# Why do the Lowe–Andersen and Peters sweeps preserve the Maxwell distribution at any time step, and what viscosity do they add?

I want to simulate a one-site model of liquid methane under shear, with a thermostat that does not brake the flow as a whole. The Lowe–Andersen thermostat picks neighbouring pairs at a rate $\Gamma$ and redraws their relative velocity along the line joining them. The Peters thermostat redraws that velocity partially, for every neighbouring pair, at every step.

How can I show that these rules conserve momentum and angular momentum and preserve the Maxwell distribution whatever the time step $h$? In what sense do they reproduce the friction of dissipative particle dynamics (DPD)? And under which assumptions is the viscosity they add equal to $\pi m\rho^2\Gamma r_c^5/75$?

---

## Answer

Both rules act on one scalar per pair, the relative velocity along the pair axis. The conservation laws follow from the direction of the impulse, and the Maxwell law from the Gaussian statistics of that scalar. The friction and the viscosity follow from the mean impulse.

### 1. Premises and the two rules

Take $N$ classical point particles in three dimensions, with masses $m_i$, positions $\mathbf r_i$, velocities $\mathbf v_i$ and a potential energy $U$ that depends on the positions. The target temperature is $T$. A time step of length $h$ consists of a velocity Verlet step with the forces from $U$, followed by a thermostat *sweep* with these properties:

1. The positions stay fixed during the sweep.
2. Each pair closer than a cutoff $r_c$ is visited once, in an order that does not depend on the velocities. Each visit starts from the velocities left by the previous one.
3. Each visit uses fresh, independent random numbers.

For a pair $i,j$ at distance $r=|\mathbf r_i-\mathbf r_j|$, define

$$
\mathbf e=\frac{\mathbf r_i-\mathbf r_j}{r},\qquad
\mathbf w=\mathbf v_i-\mathbf v_j,\qquad
u=\mathbf e\cdot\mathbf w,\qquad
\mu=\frac{m_im_j}{m_i+m_j},\qquad
s^2=\frac{k_BT}{\mu}.
$$

A visit replaces $u$ by

$$
u'=a\,u+s\sqrt{1-a^2}\;\xi ,\qquad 0\le a\le 1, \tag{1}
$$

where $\xi$ is a Gaussian number with mean zero and variance one. With $\Delta u=u'-u$, the velocities become

$$
\mathbf v_i'=\mathbf v_i+\frac{\mu}{m_i}\,\Delta u\,\mathbf e,\qquad
\mathbf v_j'=\mathbf v_j-\frac{\mu}{m_j}\,\Delta u\,\mathbf e. \tag{2}
$$

Since $\mu/m_i+\mu/m_j=1$, this changes $\mathbf w$ by $\Delta u\,\mathbf e$. The axial component takes the value $u'$, and the perpendicular part $\mathbf w_\perp=\mathbf w-u\,\mathbf e$ is untouched.

The two thermostats differ in the choice of $a$. Write

$$
p=1-e^{-\Gamma h},
$$

which is the probability that a Poisson process of rate $\Gamma$ fires at least once in a time $h$.

- **Lowe–Andersen:** with probability $p$ take $a=0$, so that $u'=s\xi$ is a complete redraw with variance $k_BT/\mu$. Otherwise take $a=1$, which leaves the pair alone.
- **Peters:** take $a=e^{-\Gamma h}=1-p$ at every visit.

Throughout, $\Gamma$ is the same for all pairs inside the cutoff.

### 2. Conservation laws

By (2), particle $i$ receives the impulse $\mathbf J=\mu\,\Delta u\,\mathbf e$ and particle $j$ receives $-\mathbf J$. The total momentum $\mathbf P$ and angular momentum $\mathbf L$ therefore change by

$$
\Delta\mathbf P=\mathbf J-\mathbf J=0,\qquad
\Delta\mathbf L=(\mathbf r_i-\mathbf r_j)\times\mathbf J=\mu\,r\,\Delta u\;\mathbf e\times\mathbf e=0 .
$$

This holds for each value of $\Delta u$, and hence for each realisation of the random numbers and each $h$. In a periodic box with sides longer than $2r_c$, $\mathbf r_j$ means the image nearest to $i$, and the statement about $\mathbf L$ refers to these two positions.

Adding the same constant vector to all velocities changes neither $u$ nor $\mathbf J$. The sweep is thus Galilean invariant and exerts no drag on a uniform flow.

### 3. The Maxwell law is preserved at any $h$

Let $M=m_i+m_j$ and $\mathbf V=(m_i\mathbf v_i+m_j\mathbf v_j)/M$. Substituting $\mathbf v_i=\mathbf V+(m_j/M)\mathbf w$ and $\mathbf v_j=\mathbf V-(m_i/M)\mathbf w$ into the kinetic energy of the pair cancels the cross terms and leaves

$$
\tfrac12m_iv_i^2+\tfrac12m_jv_j^2=\tfrac12MV^2+\tfrac12\mu w_\perp^2+\tfrac12\mu u^2 . \tag{3}
$$

At fixed positions the change of variables from $(\mathbf v_i,\mathbf v_j)$ to $(\mathbf V,\mathbf w_\perp,u)$ is linear, so its Jacobian is constant. The Maxwell density, proportional to $e^{-K/k_BT}$ with $K$ the total kinetic energy, therefore factorises into

$$
\varphi(u)=\frac{1}{\sqrt{2\pi s^2}}\,e^{-u^2/2s^2}
$$

times a function of variables that the visit does not change. It remains to show that (1) preserves $\varphi$.

For $a=1$ nothing happens. For $a<1$, the new value is Gaussian with mean $au$ and variance $s^2(1-a^2)$, so the transition density is

$$
W(u\to u')=\frac{1}{\sqrt{2\pi s^2(1-a^2)}}\exp\!\left[-\frac{(u'-au)^2}{2s^2(1-a^2)}\right].
$$

Multiply by $\varphi(u)$ and use $(1-a^2)u^2+(u'-au)^2=u^2-2auu'+u'^2$:

$$
\varphi(u)\,W(u\to u')=\frac{1}{2\pi s^2\sqrt{1-a^2}}\exp\!\left[-\frac{u^2-2auu'+u'^2}{2s^2(1-a^2)}\right].
$$

The right side is symmetric in $u$ and $u'$. This is detailed balance, $\varphi(u)W(u\to u')=\varphi(u')W(u'\to u)$. Integrating over $u$ and using the normalisation of $W$ gives

$$
\int\varphi(u)\,W(u\to u')\,du=\varphi(u'). \tag{4}
$$

Equation (4) holds for every $a$, so it covers the Peters rule at every $h$. The Lowe–Andersen rule is a mixture of the cases $a=0$ and $a=1$ with weights that do not depend on the velocities. It therefore preserves $\varphi$ for every $p$ between zero and one.

If the velocities are Maxwellian before a visit, they are Maxwellian after it. By induction over the visits, **the whole sweep preserves the Maxwell law at any $h$**. The positions do not move, so the sweep also preserves the canonical density $e^{-(K+U)/k_BT}$. Since $\mathbf P$ and $\mathbf L$ do not depend on $u$, the same argument applies when that density is restricted to fixed values of them.

**The visits must be sequential.** Take three equal masses on a line, and suppose that the pairs $(1,2)$ and $(2,3)$ are both redrawn from the *old* velocities, with the impulses added afterwards. Equation (2) then gives

$$
v_2'=\tfrac12(v_1+v_3)+\tfrac12 s\,(\xi_{23}-\xi_{12}).
$$

With Maxwellian input and $s^2=2k_BT/m$, the variance of $v_2'$ is $\tfrac12k_BT/m+k_BT/m=\tfrac32k_BT/m$. This simultaneous update violates the second premise and does not preserve the Maxwell law.

**The theorem concerns the sweep.** The Verlet step has its own dependence on $h$. For two particles on a line joined by a harmonic spring, with extension $x$, relative velocity $u$ and angular frequency $\omega$, it reads

$$
x'=x+hu-\tfrac12h^2\omega^2x,\qquad u'=u-\tfrac12h\omega^2(x+x').
$$

This map preserves area, and substitution shows that it conserves

$$
\tilde H=\tfrac12\mu u^2+\tfrac12\mu\omega^2\left(1-\tfrac14\omega^2h^2\right)x^2 .
$$

For $\omega h<2$, the density $e^{-\tilde H/k_BT}$ is then stationary under both parts of the time step. Its velocities are Maxwellian, but its $\langle x^2\rangle$ exceeds the canonical value by the factor $1/(1-\omega^2h^2/4)$.

### 4. The relation to DPD

Define DPD with a constant weight inside the cutoff by the thermostat force

$$
\mathbf F_i=-\mathbf F_j=\left[-\gamma u+\sqrt{2\gamma k_BT}\;\zeta(t)\right]\mathbf e .
$$

Here $\gamma$ is the friction coefficient, and $\zeta$ is Gaussian white noise with $\langle\zeta(t)\zeta(t')\rangle=\delta(t-t')$, independent for each pair. For one pair at fixed positions,

$$
\mu\,\dot u=-\gamma u+\sqrt{2\gamma k_BT}\;\zeta(t).
$$

The integrating factor $e^{\gamma t/\mu}$ gives

$$
u(h)=e^{-\gamma h/\mu}u(0)+\frac{\sqrt{2\gamma k_BT}}{\mu}\int_0^h e^{-\gamma(h-t)/\mu}\,\zeta(t)\,dt .
$$

The last term is Gaussian, with mean zero and variance

$$
\frac{2\gamma k_BT}{\mu^2}\int_0^h e^{-2\gamma t/\mu}\,dt=s^2\left(1-e^{-2\gamma h/\mu}\right).
$$

This is (1) with $a=e^{-\gamma h/\mu}$. A Peters visit therefore solves the DPD equation of that pair over the time $h$, with

$$
\boxed{\gamma=\mu\Gamma .} \tag{5}
$$

Each visit changes the velocity distribution at order $h$, and to that order the changes from different pairs add. As $h\to0$, the Peters sweep thus becomes the DPD thermostat for all pairs together.

To compare the Lowe–Andersen rule, let $\mathsf E$ denote the average over the random numbers at given $u$. For that rule $\Delta u=s\xi-u$ with probability $p$, and $\Delta u=0$ otherwise. For the Peters rule $\Delta u=-pu+s\sqrt{p(2-p)}\,\xi$. The odd moments of $\xi$ vanish, while $\mathsf E\,\xi^2=1$ and $\mathsf E\,\xi^4=3$, so:

| Quantity | Lowe–Andersen | Peters |
|---|---|---|
| $\mathsf E\,\Delta u$ | $-pu$ | $-pu$ |
| $\mathsf E\,(\Delta u)^2$ | $p(u^2+s^2)$ | $p^2u^2+p(2-p)s^2$ |
| $\mathsf E\,(\Delta u)^4$, leading order in $h$ | $\Gamma h\,(u^4+6u^2s^2+3s^4)$ | $12\,(\Gamma h)^2s^4$ |
| $\mathsf E\,u'^2-s^2$ | $e^{-\Gamma h}(u^2-s^2)$ | $e^{-2\Gamma h}(u^2-s^2)$ |

The first row shows that both rules give the same mean impulse. Dividing it by $h$ gives the mean force on particle $i$:

$$
\frac{\mathsf E\,\mathbf J}{h}=-\gamma_h\,u\,\mathbf e,\qquad
\gamma_h=\mu\,\frac{1-e^{-\Gamma h}}{h}=\mu\Gamma\left(1-\tfrac12\Gamma h+\dots\right). \tag{6}
$$

For $\Gamma h\ll1$, both rules reproduce the DPD friction $\mu\Gamma$. Averaged over $\varphi$, the entries of the second row also agree, both being twice the product $s^2p$.

The last two rows show where the rules differ. The Lowe–Andersen fourth moment is of order $h$, so the changes of $u$ remain finite jumps as $h\to0$. Its mean $u^2$ relaxes at the rate $\Gamma$, against $2\Gamma$ for Peters and DPD. The match between Lowe–Andersen and DPD is therefore a match of the mean drag, and the two stochastic processes are distinct.

### 5. The viscosity

Define the shear stress $\sigma_{xy}$ as the $x$ momentum delivered, per unit area and time, from the material above a plane of constant $y$ to the material below it. Momentum crosses the plane with moving particles, through the forces from $U$, and through the thermostat impulses. We calculate the third part and write it as $\sigma_{xy}^{\rm th}=\eta_{\rm th}S$, where $S$ is the shear rate. The additional premises are:

- **A.** All masses equal $m$, so $\mu=m/2$. The *number* density $\rho$ is uniform, and the pair distribution function $g(r)$ is isotropic.
- **B.** Before the sweep, the mean velocity of each particle, given all the positions, is that of the imposed flow: $\langle\mathbf v_i\rangle=Sy_i\,\hat{\mathbf x}$.
- **C.** The limit $h\to0$ is taken at fixed $\Gamma$.

Premise C removes the interference between visits. If a pair shares a particle with $n$ other pairs inside the cutoff, the probability that a Lowe–Andersen redraw has altered its $u$ before its turn is at most $np$. The pair itself is redrawn with probability $p$. Interference thus enters the mean impulse at order $h^2$, and the mean force at order $h$. The same holds for the Peters rule, because the mean update is linear in the velocities and identical for both rules.

For large $N$ and uncorrelated positions, a particle has on average

$$
n_c=\tfrac43\pi\rho r_c^3
$$

neighbours, and $n$ averages to $2n_c$. The expansion parameter of the sweep is then $2n_c\Gamma h$, whereas that of a single pair is $\Gamma h$.

**Force across the plane.** Let $i$ lie above the plane and $j$ below it, with separation $\mathbf r=r\mathbf e$ and $e_y>0$. By B, their mean relative velocity is $Sre_y\,\hat{\mathbf x}$, so

$$
\langle u\rangle=Sr\,e_xe_y .
$$

By (6) and C, the mean force on the lower particle is $+\gamma\langle u\rangle\mathbf e$. Its $x$ component is $\gamma Sr\,e_x^2e_y$.

**Number of pairs.** A pair with this separation straddles the plane when its lower particle lies within a distance $re_y$ below it. That layer holds $\rho re_y$ particles per unit area, and each has $\rho g(r)\,d^3r$ partners in the element $d^3r$. There are thus $\rho^2g(r)\,re_y\,d^3r$ such pairs per unit area. The condition $e_y>0$ counts each pair once.

**Sum over pairs.** Multiplying the force by the number of pairs gives

$$
\sigma_{xy}^{\rm th}=\gamma S\rho^2\int_{e_y>0,\;r<r_c}g(r)\,r^2e_x^2e_y^2\,d^3r
=\tfrac12\gamma S\rho^2\int_0^{r_c}r^4g(r)\,dr\oint e_x^2e_y^2\,d\Omega .
$$

The factor $\tfrac12$ appears because the integrand is even in $e_y$, so a hemisphere gives half the integral over the sphere. With $e_x=\sin\theta\cos\phi$ and $e_y=\sin\theta\sin\phi$,

$$
\oint e_x^2e_y^2\,d\Omega=\int_0^\pi\sin^5\theta\,d\theta\int_0^{2\pi}\cos^2\phi\,\sin^2\phi\,d\phi=\frac{16}{15}\cdot\frac{\pi}{4}=\frac{4\pi}{15}.
$$

Inserting $\gamma=m\Gamma/2$ from (5) and dividing by $S$,

$$
\eta_{\rm th}=\frac{\pi}{15}\,m\rho^2\Gamma\int_0^{r_c}r^4g(r)\,dr . \tag{7}
$$

For uncorrelated positions, $g=1$, the integral is $r_c^5/5$, and

$$
\boxed{\eta_{\rm th}=\frac{\pi\,m\rho^2\,\Gamma\,r_c^5}{75}.} \tag{8}
$$

This is the viscosity carried directly by the thermostat impulses, for either rule, under A–C and $g=1$. If instead $g$ vanishes below a core diameter $d<r_c$ and equals one above it, (7) multiplies this result by $1-(d/r_c)^5$.

### 6. A check from the damping of a shear wave

The coefficient in (8) can also be obtained without counting pairs across a plane. Keep A, C and $g=1$, and replace the linear profile by $v_x=v_0\cos ky$. The mean thermostat acceleration of a particle at height $y$ is

$$
\dot v_x=-\frac{\gamma\rho}{m}\int_{r<r_c}e_x^2\,v_0\left[\cos ky-\cos(ky-kre_y)\right]d^3r .
$$

On expanding the second cosine, the term containing $\sin(kre_y)$ is odd in $e_y$ and integrates to zero. Hence $\dot v_x=-\lambda v_x$, with the initial damping rate

$$
\lambda=\frac{\Gamma\rho}{2}\int_{r<r_c}e_x^2\left[1-\cos(kre_y)\right]d^3r .
$$

Take the polar axis along $y$, and put $c=e_y$ and $z=kr$. Then

$$
\oint e_x^2\cos(ze_y)\,d\Omega=\pi\int_{-1}^{1}(1-c^2)\cos(zc)\,dc=4\pi\,\frac{\sin z-z\cos z}{z^3},
$$

which tends to $4\pi/3$ as $z\to0$. With $q=kr_c$ and $\operatorname{Si}q=\int_0^q(\sin z/z)\,dz$, the radial integral gives

$$
\lambda=2\pi\Gamma\rho r_c^3\left[\frac19-\frac{\operatorname{Si}q-\sin q}{q^3}\right]
=\frac{\pi\Gamma\rho r_c^5}{75}\,k^2\left(1-\frac{5q^2}{196}+\dots\right). \tag{9}
$$

In the Navier–Stokes equation, a viscosity $\eta$ damps this wave at the rate $\eta k^2/(m\rho)$. The leading term of (9) therefore reproduces (8), and the bracketed factor gives the correction at finite wavelength.

Expanding (9) to leading order replaces the thermostat by a viscosity, and the plot tests this step by comparing the full rate $\lambda$ with $\eta_{\rm th}k^2/(m\rho)$, both in units of $n_c\Gamma$, for $g=1$ and $h\to0$. The two agree for long waves, and at $q=2$ the full rate lies 9.6 % below the viscous one. For wavelengths shorter than the cutoff, the full rate levels off at $n_c\Gamma/6$ while the viscous rate keeps growing as $k^2$, so (8) describes only flows that vary slowly over $r_c$.

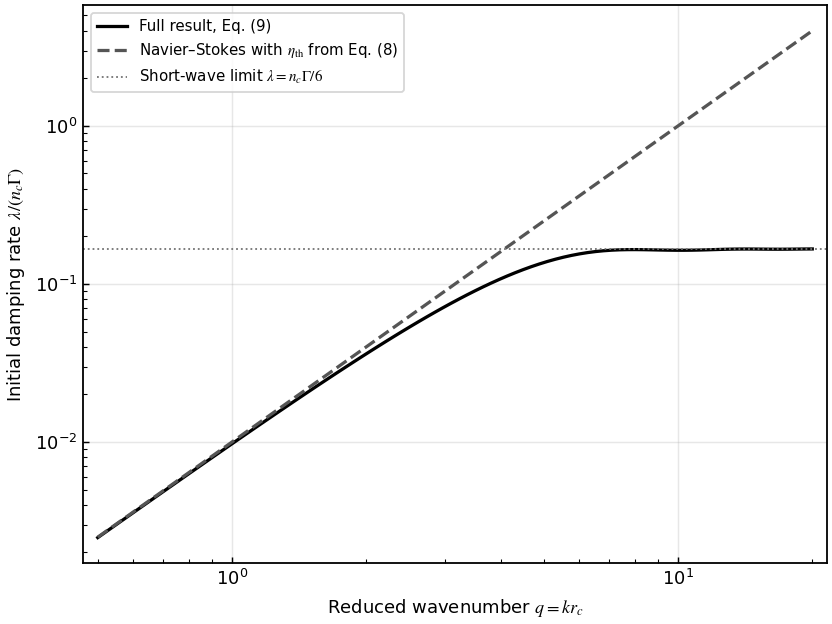

### 7. Viscosity versus strength of temperature control

Keep equal masses, $g=1$ and $h\to0$. Let the fluid be at rest, with Maxwellian velocities at a kinetic temperature $T_K$, so that $\langle u^2\rangle=k_BT_K/\mu$.

By (3) and the last row of the table, the Lowe–Andersen rule supplies energy to each pair in range at the mean rate $\tfrac12\Gamma k_B(T-T_K)$. There are $Nn_c/2$ such pairs, and the kinetic energy is $\tfrac32Nk_BT_K$. The thermostat's contribution to the rate of change of $T_K$ in this state is therefore

$$
\dot T_K=\frac{T-T_K}{\tau},\qquad \frac1\tau=\frac{n_c\Gamma}{6}.
$$

For the Peters rule the rate is $2/\tau$. Eliminating $\Gamma$ from (8) gives

$$
\eta_{\rm th}=\frac{3}{50}\,\frac{m\rho\,r_c^2}{\tau}. \tag{10}
$$

At a fixed rate of temperature control, $\eta_{\rm th}$ grows as $r_c^2$. At equal rates of temperature control and equal cutoffs, the Peters rule gives half the $\eta_{\rm th}$ of the Lowe–Andersen rule.

### 8. Numerical illustration: a model of liquid methane under shear

Represent each molecule by one site of mass 16.04 amu, and set the temperature to 110 K and the shear rate to 0.01 ps⁻¹. Assume a number density of 16 nm⁻³ and $g=1$. For the Lowe–Andersen thermostat, assume a cutoff of 0.6 nm, a rate $\Gamma$ of 0.5 ps⁻¹ and a time step of 2 fs. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Mass density | $m\rho$ | 426 kg/m³ |
| Standard deviation of a redraw | $s=\sqrt{2k_BT/m}$ | 338 m/s |
| Neighbours per molecule | $n_c$ | 14.5 |
| Redraw probability per pair and step | $p$ | 9.995 × 10⁻⁴ |
| Equivalent DPD friction | $m\Gamma/2$ | 6.66 × 10⁻¹⁵ kg/s |
| Temperature control time | $\tau$ | 0.829 ps |
| Thermostat viscosity | Eq. (8) | 1.11 × 10⁻⁵ Pa s |
| Thermostat shear stress | $\eta_{\rm th}S$ | 1.11 × 10⁵ Pa |

At this time step, $\gamma_h$ lies 0.050 % below $\mu\Gamma$. The probability that a pair has been disturbed earlier in the same sweep is at most $2n_cp$, or 2.9 %. An assumed core diameter of 0.35 nm would lower $\eta_{\rm th}$ by 6.8 %. For a shear wave with an assumed wavelength of 6 nm, (9) gives a damping rate 1.0 % below the long-wavelength form.

Finally, assume that the model liquid without a thermostat has a viscosity $\eta_0$ of 1.0 × 10⁻⁴ Pa s. The thermostat term (8) is then 11 % of $\eta_0$. Because it is linear in $\Gamma$, keeping it below $\eta_0/100$ at the same cutoff requires $\Gamma$ below 0.045 ps⁻¹, which by (10) means a temperature control time longer than 9.2 ps.